Dear colleague,

A small force-sensing element set flush in a wide flat guard, at height $d$ above a surface potential $V_0\cos kx$, is nulled by the bias $V_0\cos kx$ multiplied by $kd/\sinh kd$. I derive this factor for you from the electrostatics of the gap, follow it through to the force that you detect, and then apply it to a model of a periodically doped silicon grating.

## Premises and conventions

I use SI units, with $q>0$ the elementary charge and $\varepsilon_0$ the vacuum permittivity. The sample surface is the plane $z=0$ and the lower face of the probe is the plane $z=d$. The pattern runs along $x$ with period $\Lambda=2\pi/k$, where $k>0$. There are four premises.

1. The gap is a vacuum without charge, and the bias varies slowly enough for electrostatics to hold at each instant. The potential $\phi$ in the gap is bounded and independent of $y$.
2. The probe is a conductor of uniform work function, and its flat lower face extends without limit in $x$ and $y$.
3. The sensing element is a rectangle in that face, of width $w$ along $x$, length $b$ along $y$ and area $A=wb$, centred at $x=x_0$. The rest of the face is the guard. Element and guard are at the same potential and are separated by a slit of zero width. The element is held at height $d$, and there is no field behind it.
4. The potential just outside the sample is a prescribed function $V_s(x)=V_0\cos kx$, which does not respond to the bias or to the height of the probe. For the silicon grating I shall replace this premise by a calculation of the response.

To fix the signs, ground the sample and apply the external voltage $U_{\rm ext}$ to the probe, so that the Fermi level of the probe lies at $-qU_{\rm ext}$ relative to that of the sample. An electron at rest just outside a surface has an energy equal to the Fermi level plus the local work function, and this energy is $-q\phi$ up to a constant common to both surfaces. Let $W_p$ be the work function of the probe, $W_s(x)$ that of the sample, and $\overline W_s$ the mean of $W_s$ over a period. Choosing the constant so that $V_s$ has zero mean gives the potentials just outside the sample and just outside the probe as

$$V_s(x)=\frac{\overline W_s-W_s(x)}{q},\qquad U=U_{\rm ext}-\frac{W_p-\overline W_s}{q}. \tag{1}$$

Thus $V_s$ is high where the work function is low. By "the bias" I mean $U$, the applied voltage counted from the mean contact potential difference.

## The potential in the gap

By premise 1 the potential obeys Laplace's equation. By premises 2 and 3 the element and the guard form one equipotential plane, so the boundary problem does not depend on where the element sits:

$$\frac{\partial^2\phi}{\partial x^2}+\frac{\partial^2\phi}{\partial z^2}=0,\qquad \phi(x,0)=V_0\cos kx,\qquad \phi(x,d)=U. \tag{2}$$

The problem is linear, and I split it into two. The first part has the bias on the probe and zero potential on the sample, and its solution is $Uz/d$. The second part has the pattern on the sample and zero potential on the probe. For it I try $f(z)\cos kx$, which turns Laplace's equation into

$$f''=k^2f,\qquad f(0)=V_0,\qquad f(d)=0.$$

The general solution is a combination of $\sinh k(d-z)$ and $\cosh k(d-z)$. The condition at $z=d$ removes the hyperbolic cosine, and the condition at $z=0$ fixes the coefficient of the hyperbolic sine as $V_0/\sinh kd$. Adding the two parts gives

$$\phi(x,z)=U\,\frac{z}{d}+V_0\cos kx\;\frac{\sinh k(d-z)}{\sinh kd}. \tag{3}$$

To see that there is no other bounded solution, take the difference of two solutions. It is harmonic and vanishes on both planes, so it has a sine series $\sum_{n\ge1}c_n(x)\sin(n\pi z/d)$, and Laplace's equation requires $c_n''=(n\pi/d)^2c_n$. Each $c_n$ is then a combination of $e^{n\pi x/d}$ and $e^{-n\pi x/d}$. Such a combination is bounded on the whole $x$ axis when both of its coefficients vanish and not otherwise, so the difference is zero.

The same series tells you what a wide guard is. Suppose that the guard ends at $x=x_0\pm X$. Under the guard, the difference between the resulting potential and (3) is still harmonic and still vanishes on both planes, but now $c_n$ takes some values $c_n^\pm$ at the two edges. With $a_n=n\pi/d$ and $\xi=x-x_0$,

$$c_n=\frac{c_n^+\sinh a_n(X+\xi)+c_n^-\sinh a_n(X-\xi)}{\sinh 2a_nX}.$$

At the centre this equals the mean of the two edge values divided by $\cosh(n\pi X/d)$. The slowest term, $n=1$, is therefore attenuated as $2e^{-\pi X/d}$ for $X\gg d$, and premise 2 is the limit of large $X/d$.

## The bias that nulls the local field

The field along the face of the probe vanishes because that face is an equipotential. The normal component follows by differentiating (3):

$$E_z(x,z)=-\frac{\partial\phi}{\partial z}=-\frac{U}{d}+kV_0\cos kx\;\frac{\cosh k(d-z)}{\sinh kd}.$$

At $z=d$ the hyperbolic cosine equals one. Taking out the factor $-1/d$, I write the field at the probe as

$$E_z(x,d)=-\frac{U-V_{\rm eff}(x)}{d}, \tag{4}$$

where

$$V_{\rm eff}(x)=H(kd)\,V_0\cos kx,\qquad \boxed{H(kd)=\frac{kd}{\sinh kd}}. \tag{5}$$

The field at the point $x$ of the probe vanishes when $U=V_{\rm eff}(x)$. The ratio of this nulling bias to the surface potential directly below is $H(kd)$, which is the spatial transfer function of the guarded flat probe.

The normal pointing out of the probe is along $-z$, so Gauss's law gives the charge per unit area on its face as

$$\sigma(x)=-\varepsilon_0E_z(x,d)=\frac{\varepsilon_0}{d}\,\bigl[U-V_{\rm eff}(x)\bigr]. \tag{6}$$

Each point of the probe therefore carries the charge density of a parallel-plate capacitor whose other plate is at $V_{\rm eff}(x)$. Since $V_{\rm eff}$ varies with $x$ and $U$ does not, one bias cannot null the field over the whole face, and we have to find what an element of finite width selects.

## The force on the element

A conducting surface with charge density $\sigma$ in vacuum is pulled outward with the pressure $\sigma^2/2\varepsilon_0$. I count the force $F$ on the element as positive toward the sample, and I denote the average over $x_0-w/2\le x\le x_0+w/2$ by angle brackets. The force on the guard is not part of $F$. From (6),

$$F=\frac{\varepsilon_0A}{2d^2}\,\bigl\langle(U-V_{\rm eff})^2\bigr\rangle.$$

Define $U_0=\langle V_{\rm eff}\rangle$ and write $U-V_{\rm eff}=(U-U_0)-(V_{\rm eff}-U_0)$. On squaring and averaging, the cross term drops out because $V_{\rm eff}-U_0$ has zero average. This leaves

$$F=\frac{\varepsilon_0A}{2d^2}\Bigl[(U-U_0)^2+\bigl\langle(V_{\rm eff}-U_0)^2\bigr\rangle\Bigr]. \tag{7}$$

The force is a parabola in the bias with its minimum at $U=U_0$. The second term is an attraction that remains at the minimum and does not depend on the bias.

Now modulate the bias of element and guard together, $U=U_{\rm dc}+U_{\rm ac}\sin\omega t$. With $\sin^2\omega t=(1-\cos2\omega t)/2$,

$$(U-U_0)^2=(U_{\rm dc}-U_0)^2+\tfrac12U_{\rm ac}^2+2(U_{\rm dc}-U_0)U_{\rm ac}\sin\omega t-\tfrac12U_{\rm ac}^2\cos2\omega t.$$

The second term of (7) is constant in time, so the coefficient of $\sin\omega t$ in the force is

$$F_\omega=\frac{\varepsilon_0A}{d^2}\,U_{\rm ac}\,(U_{\rm dc}-U_0). \tag{8}$$

I define the Kelvin reading as the value of $U_{\rm dc}$ at which $F_\omega$ vanishes. By (8) it is $U_0$, whatever the modulation amplitude, and it coincides with the bias of least static force. By (6) it is also the bias at which the net charge on the element is zero.

It remains to average the cosine over the element:

$$\langle\cos kx\rangle=\frac{\sin k(x_0+w/2)-\sin k(x_0-w/2)}{kw}=\cos kx_0\;\frac{\sin(kw/2)}{kw/2}.$$

The reading as you scan $x_0$ is therefore

$$U_0(x_0)=H(kd)\,S(kw)\,V_0\cos kx_0,\qquad S(kw)=\frac{\sin(kw/2)}{kw/2}. \tag{9}$$

Height and width enter through separate factors. The inequality $s-s^3/6\le\sin s\le s$ for $s\ge0$, applied at $s=kw/2$, gives $0\le1-S\le(kw)^2/24$. A small element is thus one with $kw\ll1$, and in the limit $kw\to0$ the force reading becomes the local nulling bias (5).

## What the transfer function implies

Put $u=kd$. The function $H(u)$ is positive and tends to one as $u\to0$. Its derivative is

$$H'(u)=\frac{\sinh u-u\cosh u}{\sinh^2u},$$

which is negative for $u>0$ because $\tanh u<u$. Raising the probe or shortening the period therefore lowers the contrast of a small element steadily, without shifting the pattern or reversing its sign. The width factor can reverse the sign: $S$ passes through its first zero at $w=\Lambda$.

For long periods, the expansion $\sinh u=u+u^3/6+\dots$ gives

$$H(u)=1-\frac{u^2}{6}+O(u^4),$$

so a uniform potential is read in full and the first loss is quadratic in $kd$. Solving $H(u)=1/2$ numerically gives $kd$ = 2.18. Half of the contrast is thus lost at a period of 2.89 times the height.

For short periods, write the hyperbolic sine in exponentials:

$$H(u)=\frac{2u\,e^{-u}}{1-e^{-2u}},\qquad\text{so that}\qquad H\simeq2kd\,e^{-kd}\quad(kd\gg1). \tag{10}$$

The short-period form lies below $H$ by the fraction $e^{-2kd}$ of $H$. This fraction is less than one percent when $kd>\ln10$, that is, for periods below 2.73 times the height.

You can trace each factor in (10) by writing the height dependence of the pattern in (3) as

$$\frac{\sinh k(d-z)}{\sinh kd}=\frac{e^{-kz}-e^{-k(2d-z)}}{1-e^{-2kd}}.$$

The first exponential is the decay of the pattern in an empty half-space, and it supplies $e^{-kd}$. The second is its mirror image in the plane of the probe, with the opposite sign. At $z=d$ the two cancel in the potential and add in the field, which supplies the factor 2. The field of the pattern is proportional to $k$, whereas that of the bias is proportional to $1/d$, and balancing them supplies $kd$. The denominator restores the prescribed potential at $z=0$.

Two further consequences concern the height. The logarithmic derivative of (5) is

$$\frac{\partial\ln H}{\partial\ln d}=1-kd\coth kd, \tag{11}$$

which converts a small fractional error in $d$ into the fractional error of the amplitude. Also, from $\sinh2u=2\sinh u\cosh u$,

$$\frac{H(2kd)}{H(kd)}=\frac{1}{\cosh kd}. \tag{12}$$

Since $V_0$ and $S$ in (9) do not depend on the height, (12) is the ratio of the amplitudes that you read at heights $2d$ and $d$, provided $S\ne0$. It lets you test the transfer function without knowing the amplitude of the surface potential or the width of the element.

## The response to a step

Because (2) is linear and unchanged by a translation along $x$, each Fourier component of a general profile $V_s(x)$ is multiplied by $H(kd)$, with $H$ continued as an even function of $k$. By the convolution theorem,

$$V_{\rm eff}(x)=\int_{-\infty}^{\infty}K(x-x')\,V_s(x')\,dx',$$

where $K$ is the function whose Fourier transform is $H$. I claim that

$$K(x)=\frac{\pi}{4d}\,\frac{1}{\cosh^2(\pi x/2d)}. \tag{13}$$

To prove it, change the variable to

$$p(x)=\frac12\Bigl[1+\tanh\frac{\pi x}{2d}\Bigr],$$

which rises from 0 to 1 and satisfies $dp=K\,dx$ and $p/(1-p)=e^{\pi x/d}$. With $\nu=kd/\pi$ we have $e^{-ikx}=p^{-i\nu}(1-p)^{i\nu}$, and the transform becomes Euler's beta integral:

$$\int_{-\infty}^{\infty}K(x)\,e^{-ikx}\,dx=\int_0^1p^{-i\nu}(1-p)^{i\nu}\,dp=\Gamma(1-i\nu)\,\Gamma(1+i\nu).$$

The recurrence and reflection formulas of the gamma function give this product as $\pi\nu/\sinh\pi\nu$, which is $H(kd)$ as claimed.

The kernel is positive and has unit area, since $H(0)=1$. The reading of a small element is therefore a weighted mean of the surface potential, and it cannot overshoot the extremes of that potential. For a surface potential that steps from zero to $\Delta V$ at $x=0$, the convolution gives $V_{\rm eff}=\Delta V\,p(x)$. This passes from one tenth to nine tenths of the step while $e^{\pi x/d}$ goes from $1/9$ to $9$, that is, over the distance

$$\Delta x=\frac{4\ln3}{\pi}\,d. \tag{14}$$

The step is thus spread over 1.40 times the height even for an element of vanishing width.

## A periodically doped semiconductor

I now replace premise 4 by a model of the grating. An n-type semiconductor of static relative permittivity $\varepsilon$ fills $z<0$. Its donors are fully ionised, with the density $N_0(1+m\cos kx)$ at every depth, and holes are omitted. The electrons obey Boltzmann statistics at temperature $T$ and remain in equilibrium during the modulation. The surface has no oxide, no surface charge and a uniform electron affinity.

Let $\psi$ be the potential in the semiconductor, counted from the value at which the electron density is $N_0$. That density is then $N_0e^{\psi/V_T}$, with $V_T=k_BT/q$ and $k_B$ Boltzmann's constant. A uniform affinity makes the potential just outside the surface differ from the potential just inside by a constant, which I absorb in the zero of $\phi$. The bias $U$ is accordingly counted from the voltage at which a sample with $m=0$ leaves the gap free of field.

I work to first order in $m$ and $\psi/V_T$. The charge density is then $qN_0(m\cos kx-\psi/V_T)$, and Poisson's equation reads

$$\nabla^2\psi=\frac{\psi-mV_T\cos kx}{L^2},\qquad L=\sqrt{\frac{\varepsilon\varepsilon_0V_T}{qN_0}}, \tag{15}$$

where $L$ is the Debye length. Inserting $V_b\cos kx$ gives a particular solution if $-k^2L^2V_b=V_b-mV_T$. To it I add the uniform and the periodic solutions of the homogeneous equation that decay into the bulk:

$$\psi=\psi_0\,e^{z/L}+\bigl[V_b+(V_0-V_b)\,e^{\kappa z}\bigr]\cos kx,$$

$$V_b=\frac{mV_T}{1+k^2L^2},\qquad \kappa=\sqrt{k^2+\frac{1}{L^2}}. \tag{16}$$

Here $V_b$ is the amplitude of the potential deep in the grating, and the potential is highest where the donors are densest. At the surface the potential is $\psi_0+V_0\cos kx$, with $\psi_0$ and $V_0$ still to be found. The potential in the gap is therefore (3), with its first term replaced by $\psi_0+(U-\psi_0)z/d$.

In the absence of surface charge the normal displacement is continuous, so $\varepsilon\,\partial\psi/\partial z=\partial\phi/\partial z$ at $z=0$. The uniform and periodic parts of this condition are

$$\frac{\varepsilon\psi_0}{L}=\frac{U-\psi_0}{d},\qquad \varepsilon\kappa\,(V_0-V_b)=-kV_0\coth kd.$$

With the abbreviations $\ell=L/\varepsilon$ and $\eta=k/(\varepsilon\kappa)$, their solutions are

$$\psi_0=\frac{\ell}{d+\ell}\,U,\qquad V_0=\frac{V_b}{1+\eta\coth kd}. \tag{17}$$

The uniform part of the potential gradient in the gap is $(U-\psi_0)/d=U/(d+\ell)$, and the field at the probe becomes

$$E_z(x,d)=-\frac{1}{d+\ell}\Bigl[U-\Bigl(1+\frac{\ell}{d}\Bigr)H(kd)\,V_0\cos kx\Bigr].$$

This has the form of (4), and $V_0$ does not depend on the bias. The steps from (6) to (9) therefore carry over, with $d+\ell$ in place of $d$ in the prefactors of the charge and the force. The first harmonic of the force is

$$F_\omega=\frac{\varepsilon_0A}{(d+\ell)^2}\,U_{\rm ac}\bigl(U_{\rm dc}-\hat U\cos kx_0\bigr), \tag{18}$$

and the amplitude of the Kelvin reading is

$$\hat U=V_b\,H(kd)\,S(kw)\,C,\qquad C=\frac{1+\ell/d}{1+\eta\coth kd}. \tag{19}$$

The factor $C$ contains the response of the semiconductor to the probe, and it can be bounded. Since $\kappa>1/L$ we have $\eta<k\ell$, so $1-C<k\ell\coth kd$. Since $kd\coth kd>1$ we also have $C-1<\ell/d<k\ell\coth kd$. Together these give

$$|C-1|<k\ell\coth kd. \tag{20}$$

As $L\to0$ at fixed $k$ and $d$, therefore, $C\to1$ and $V_b\to mV_T$, and (19) reduces to (9) with $V_0=mV_T$. Premise 4 is the limit of strong screening in this model.

## Numerical illustration: a silicon calibration grating

Take a grating of period 1000 nm at 300 K, and for silicon the static relative permittivity 11.7 (compiled value, Ioffe Institute). I assume a mean donor density of 10¹⁷ cm⁻³ and a modulation depth $m$ = 0.1. For the probe I assume an element 100 nm wide and 10000 nm long, driven with a modulation amplitude of 0.1 V. The results belong to the model with these assumed parameters.

The thermal voltage is 25.9 mV. Equation (15) gives a Debye length of 12.9 nm, so that $\ell$ = 1.11 nm and $\eta$ = 0.00692. By (16) the potential in the bulk of the grating has the amplitude $V_b$ = 2.57 mV, and by (9) the width factor is $S$ = 0.984. Equations (5), (10) and (19) then give the following values at four heights, each twice the one before.

| $d$ (nm) | $kd$ | $H$ | $2kd\,e^{-kd}$ | $C$ | $\hat U$ (mV) |
|---|---|---|---|---|---|
| 100 | 0.628 | 0.937 | 0.670 | 0.9986 | 2.36 |
| 200 | 1.26 | 0.778 | 0.715 | 0.9974 | 1.96 |
| 400 | 2.51 | 0.410 | 0.407 | 0.9958 | 1.03 |
| 800 | 5.03 | 0.0660 | 0.0660 | 0.9945 | 0.166 |

By (16) and (17), $|\psi|$ is bounded by $V_b+|\psi_0|$. With the dc bias at the null, this bound is largest at the lowest height, where it puts the expansion variable $|\psi|/V_T$ at no more than about 0.14. The largest departure of $C$ from unity in the table is 0.55 percent, so the fall of the reading with height follows $H$ to better than one percent. The short-period form falls short of $H$ by 28 percent at the lowest height and by less than one percent at the two greatest heights.

The transfer function $H$ is plotted against $kd$ together with its short-period form (10), and the points are the four readings of the table, for the period of 1000 nm, divided by $V_bS$. You can see the points follow $H$, which falls steadily from one and passes one half at $kd$ = 2.18. The short-period form merges with $H$ at about that height, but it fails for small $kd$, where it tends to zero instead of one.

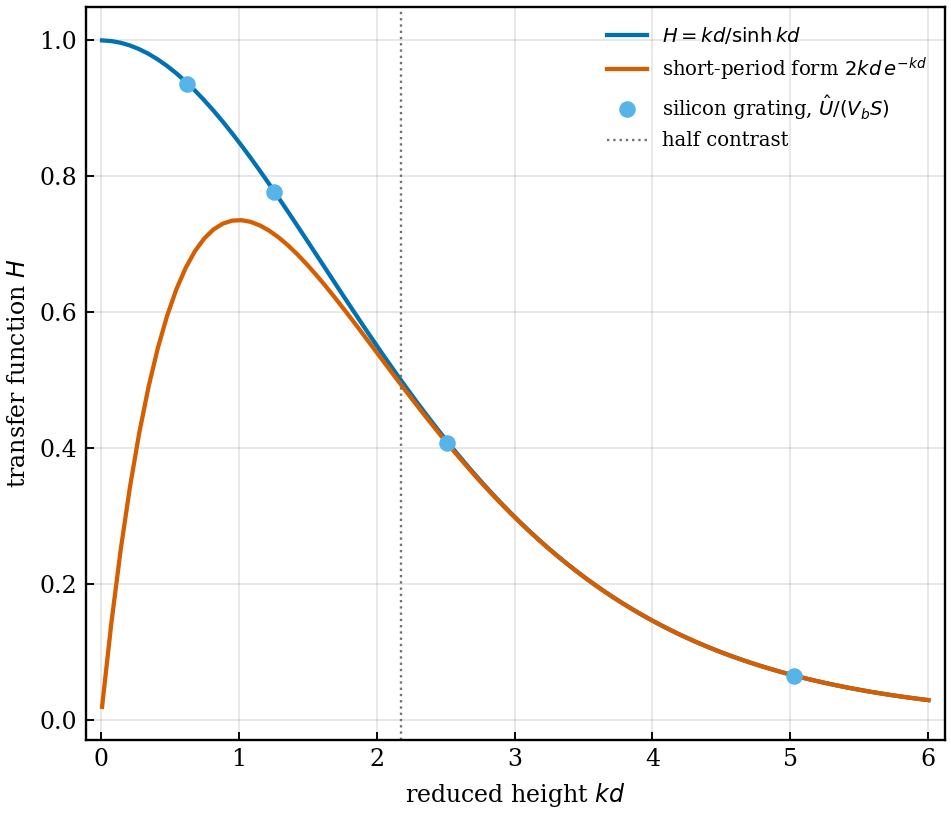

At the height of 200 nm, with the element above a maximum of the donor density, the null lies at a bias of +1.96 mV. If you set $U_{\rm dc}=0$ there, (18) gives a first-harmonic force of magnitude 4.29 × 10⁻¹⁴ N. By (11), a height that is one percent too great lowers $H$ by about 0.48 percent. Doubling the height multiplies the reading by 0.526, against the value 0.527 that (12) gives for a prescribed surface potential.

At the height of 800 nm the probe reports 6.45 percent of the potential amplitude in the grating. To recover $V_b$ from that scan you must multiply the reading, and with it any error in the reading, by 15.5.